# Corner levels of the square and simple cubic lattices

At the corner of the Brillouin zone several free-electron waves have the same energy, and a weak periodic potential splits them. With one Fourier coefficient for each kind of coupling, the split levels follow from the signs that the waves acquire under reflection. The derivation treats the corner M of the square lattice first, then the corner R of the simple cubic lattice.

## Premises and conventions

1. One electron of mass $m$ moves in a local, real, periodic potential $U(\mathbf r)$. The lattice constant is $a$ and the dimension is $d=2$ (square) or $d=3$ (simple cubic). Spin-orbit coupling is left out, so spin doubles every degeneracy below.
2. The origin lies on a lattice site. $U$ is unchanged when any coordinate changes sign and when coordinates are interchanged.
3. The Fourier coefficients are
$$V_{\mathbf G}=\frac1\Omega\int_{\text{cell}}U(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^dr,\qquad U(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r},$$
where $\Omega$ is the cell volume (area for $d=2$). The indices of $V$ give $\mathbf G$ in units of $2\pi/a$. The mean potential is the zero of energy, so $V_{\mathbf 0}=0$.
4. $U$ is weak, and the levels are wanted to first order in $U$.

By premise 2, $V_{\mathbf G}$ is the same for all vectors that differ in the signs or the order of their components. Thus $V_{10}=V_{0\bar1}$ and $V_{110}=V_{\bar101}$, where a bar denotes a minus sign. Since $U$ is real and even, all these coefficients are real.

## Which waves meet at the corner

The corner wavevector is $\mathbf k=(\pi/a)(1,1)$ at M and $(\pi/a)(1,1,1)$ at R. Adding a reciprocal lattice vector changes each component by an even multiple of $\pi/a$. The plane waves at the corner therefore have wavevectors
$$\mathbf q=\frac{\pi}{a}(n_1,\dots,n_d),\qquad n_i\ \text{odd},$$
and free-electron energies
$$\varepsilon(\mathbf q)=\frac{\hbar^2\pi^2}{2ma^2}\sum_i n_i^2 .$$

The sum is smallest when every $n_i$ is $+1$ or $-1$. This gives $2^d$ waves, four at M and eight at R, with the common energy
$$e=\frac{d\,\hbar^2\pi^2}{2ma^2}.$$
The next energy has one component equal to $\pm3$. It lies higher by $8\hbar^2\pi^2/(2ma^2)$, because $3^2-1^2=8$.

## The matrix to be diagonalised

Label the degenerate waves by their signs $\sigma=(\sigma_1,\dots,\sigma_d)$, with $\sigma_i=\pm1$. First-order degenerate perturbation theory requires the eigenvalues of $U$ within this set. Between normalised plane waves,
$$\langle\sigma|U|\sigma'\rangle=V_{\mathbf G},\qquad \mathbf G=\frac{2\pi}{a}\,\frac{\sigma-\sigma'}{2}.$$
Each component of $(\sigma-\sigma')/2$ is 0 if the two signs agree and $\pm1$ if they differ. The matrix element therefore depends on the number of differing signs alone:

| Differing signs | At M | At R |
|---|---|---|
| 0 | 0 | 0 |
| 1 | $V_{10}$ | $V_{100}$ |
| 2 | $V_{11}$ | $V_{110}$ |
| 3 | – | $V_{111}$ |

Geometrically, the waves sit on the corners of a square or a cube. The coefficients couple corners along an edge, a face diagonal or a body diagonal.

Now let $X_i$ be the operator that reverses $\sigma_i$ and leaves the other signs alone. These operators have three properties:

- They commute, since the order of two reversals does not matter.
- They satisfy $X_i^2=1$, so their eigenvalues are $s_i=\pm1$.
- They are Hermitian, since each one exchanges waves in pairs.

A joint eigenvector for a given choice $s=(s_1,\dots,s_d)$ has the coefficients
$$c_\sigma=2^{-d/2}\prod_{i=1}^{d}s_i^{(1-\sigma_i)/2}.$$
Reversing $\sigma_i$ multiplies $c_\sigma$ by $s_i$, as required. There are $2^d$ choices of $s$. Vectors with different $s$ are orthogonal because they differ in an eigenvalue of a Hermitian operator. They therefore span the whole set of degenerate waves.

## Four waves at M

In the order $(++),(+-),(-+),(--)$ the Hamiltonian matrix is
$$H_M=e+\begin{pmatrix}0&V_{10}&V_{10}&V_{11}\\V_{10}&0&V_{11}&V_{10}\\V_{10}&V_{11}&0&V_{10}\\V_{11}&V_{10}&V_{10}&0\end{pmatrix}.$$
One reversal brings in $V_{10}$ and two bring in $V_{11}$, so
$$H_M=e+V_{10}(X_1+X_2)+V_{11}X_1X_2 .$$
On a joint eigenvector each $X_i$ becomes the number $s_i$:
$$E_M(s)=e+V_{10}(s_1+s_2)+V_{11}s_1s_2 .$$

The four choices of sign give

| Signs $s$ | Level | Degeneracy |
|---|---|---|
| $++$ | $e+V_{11}+2V_{10}$ | 1 |
| $+-$, $-+$ | $e-V_{11}$ | 2 |
| $--$ | $e+V_{11}-2V_{10}$ | 1 |

The distance from the doublet up to the $++$ level is $2(V_{10}+V_{11})$. The distance from the $--$ level up to the doublet is $2(V_{10}-V_{11})$. Their product is $4(V_{10}^2-V_{11}^2)$. The doublet therefore lies between the two single levels when $|V_{11}|<|V_{10}|$, and outside them when $|V_{11}|>|V_{10}|$.

## Eight waves at R

Each corner of a cube has three neighbours along edges, three across face diagonals and one across the body diagonal. Written with reversals,
$$H_R=e+V_{100}(X_1+X_2+X_3)+V_{110}(X_1X_2+X_2X_3+X_3X_1)+V_{111}X_1X_2X_3 .$$
Replacing each operator by its eigenvalue gives
$$E_R(s)=e+V_{100}(s_1+s_2+s_3)+V_{110}(s_1s_2+s_2s_3+s_3s_1)+V_{111}s_1s_2s_3 .$$

This expression is symmetric in the three signs, so it depends on the number $j$ of minus signs alone. The three sums are:

- $j=0$: $3,\ 3,\ 1$.
- $j=1$: $1,\ -1,\ -1$.
- $j=2$: $-1,\ -1,\ 1$.
- $j=3$: $-3,\ 3,\ -1$.

The levels are therefore

| $j$ | Level $E_j$ | Degeneracy |
|---|---|---|
| 0 | $e+3V_{100}+3V_{110}+V_{111}$ | 1 |
| 1 | $e+V_{100}-V_{110}-V_{111}$ | 3 |
| 2 | $e-V_{100}-V_{110}+V_{111}$ | 3 |
| 3 | $e-3V_{100}+3V_{110}-V_{111}$ | 1 |

The average weighted by degeneracy is $e$, as it must be for a perturbation with zero trace. Successive differences are
$$\begin{aligned}E_0-E_1&=2V_{100}+4V_{110}+2V_{111},\\E_1-E_2&=2V_{100}-2V_{111},\\E_2-E_3&=2V_{100}-4V_{110}+2V_{111}.\end{aligned}$$
If $V_{100}$ is the sole nonzero coefficient, the four levels are equally spaced by $2|V_{100}|$.

## What the signs mean in real space

Adding the plane waves with the coefficients $c_\sigma$ gives a product with one factor per coordinate:
$$\psi_s=\prod_i\frac{e^{i\pi x_i/a}+s_ie^{-i\pi x_i/a}}{\sqrt2}.$$
A factor is $\sqrt2\cos(\pi x_i/a)$ for $s_i=+1$ and $i\sqrt2\sin(\pi x_i/a)$ for $s_i=-1$, where the prefactor $i$ is the imaginary unit. Hence $j$ counts the coordinates in which the wave is odd about a lattice site. The $j=0$ wave has its greatest density on the sites, while the others vanish there.

The density provides a second route to the levels. It is
$$|\psi_s|^2=\prod_i\left[1+s_i\cos\frac{2\pi x_i}{a}\right],$$
so the average of $C_i=\cos(2\pi x_i/a)$ in this state is $s_i/2$. For the cube, the part of the potential that acts among the eight waves is
$$2V_{100}(C_1+C_2+C_3)+4V_{110}(C_1C_2+C_2C_3+C_3C_1)+8V_{111}C_1C_2C_3 .$$
The density is a product, so averages of products factorise. Replacing each $C_i$ by $s_i/2$ reproduces $E_R(s)-e$.

## Reading the potential from the levels

The four level formulas can be inverted:
$$\begin{aligned}V_{100}&=\tfrac18(E_0+E_1-E_2-E_3),\\V_{110}&=\tfrac18(E_0-E_1-E_2+E_3),\\V_{111}&=\tfrac18(E_0-3E_1+3E_2-E_3).\end{aligned}$$
Four levels identified by their parity thus fix the three coefficients, and their weighted average fixes $e$, within first order.

## Illustration: simple cubic calcium under static pressure

Take a nearly-free-electron model of simple cubic calcium. Static pressure enters through the lattice constant, assumed to be $a=$ 2.6 Å. The Fourier coefficients are also assumed: $V_{100}=$ −0.6 eV, $V_{110}=$ 0.3 eV and $V_{111}=$ 0.2 eV. All other coefficients are set to zero. The results belong to this model.

The common energy at R is
$$e=\frac{3\hbar^2\pi^2}{2ma^2},$$
which equals 16.7 eV. The next free-electron energy lies 44.5 eV higher.

To see what the waves beyond the first eight contribute, admit all components $n_i=\pm1,\pm3$, which makes 64 waves. Parity in each coordinate divides them into eight separate sets of eight. In each coordinate the basis functions are cosines or sines with $n=1$ and $n=3$, and $C_i$ has the matrix
$$C_i=\frac12\begin{pmatrix}s_i&1\\1&0\end{pmatrix}.$$
The kinetic energy in that coordinate is $(e/3)\,\mathrm{diag}(1,9)$. Inserting these matrices in the potential above and taking the lowest eigenvalue of each set gives the last column.

| $j$ | Degeneracy | First order, $E_j-e$ (eV) | 64 waves, $E_j-e$ (eV) |
|---|---|---|---|
| 0 | 1 | -0.700 | -0.711 |
| 1 | 3 | -1.100 | -1.135 |
| 2 | 3 | 0.500 | 0.446 |
| 3 | 1 | 2.500 | 2.431 |

The triplet with one odd coordinate is lowest, although $V_{100}$ is negative and would by itself put the $j=0$ level lowest. The reason is that $4V_{110}+2V_{111}$ outweighs $2V_{100}$ in $E_0-E_1$.

The $j=0$ level crosses the $j=1$ triplet at $V_{100}=$ -0.8 eV and is lowest only when $V_{100}$ is more negative than that. The curves are the first-order levels $E_j-e$ as functions of $V_{100}$, with $V_{110}=$ 0.3 eV and $V_{111}=$ 0.2 eV held fixed. At the assumed $V_{100}$, marked by the vertical line, the triplet is still below the $j=0$ level.

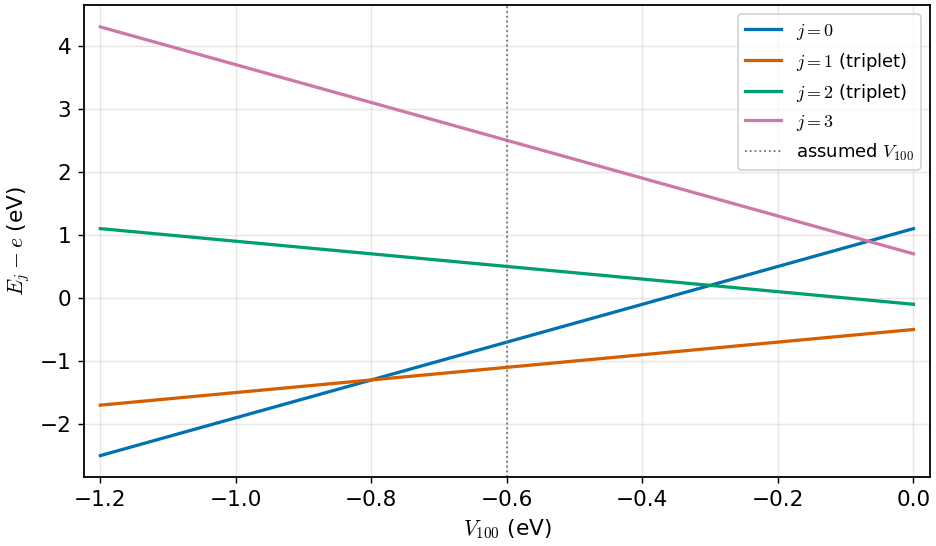

The added waves lower all four levels and leave their order unchanged. Each shift is less than a quarter of the smallest first-order spacing, 0.40 eV. For these assumed parameters, the first-order formulas thus give the same level order as the 64-wave calculation.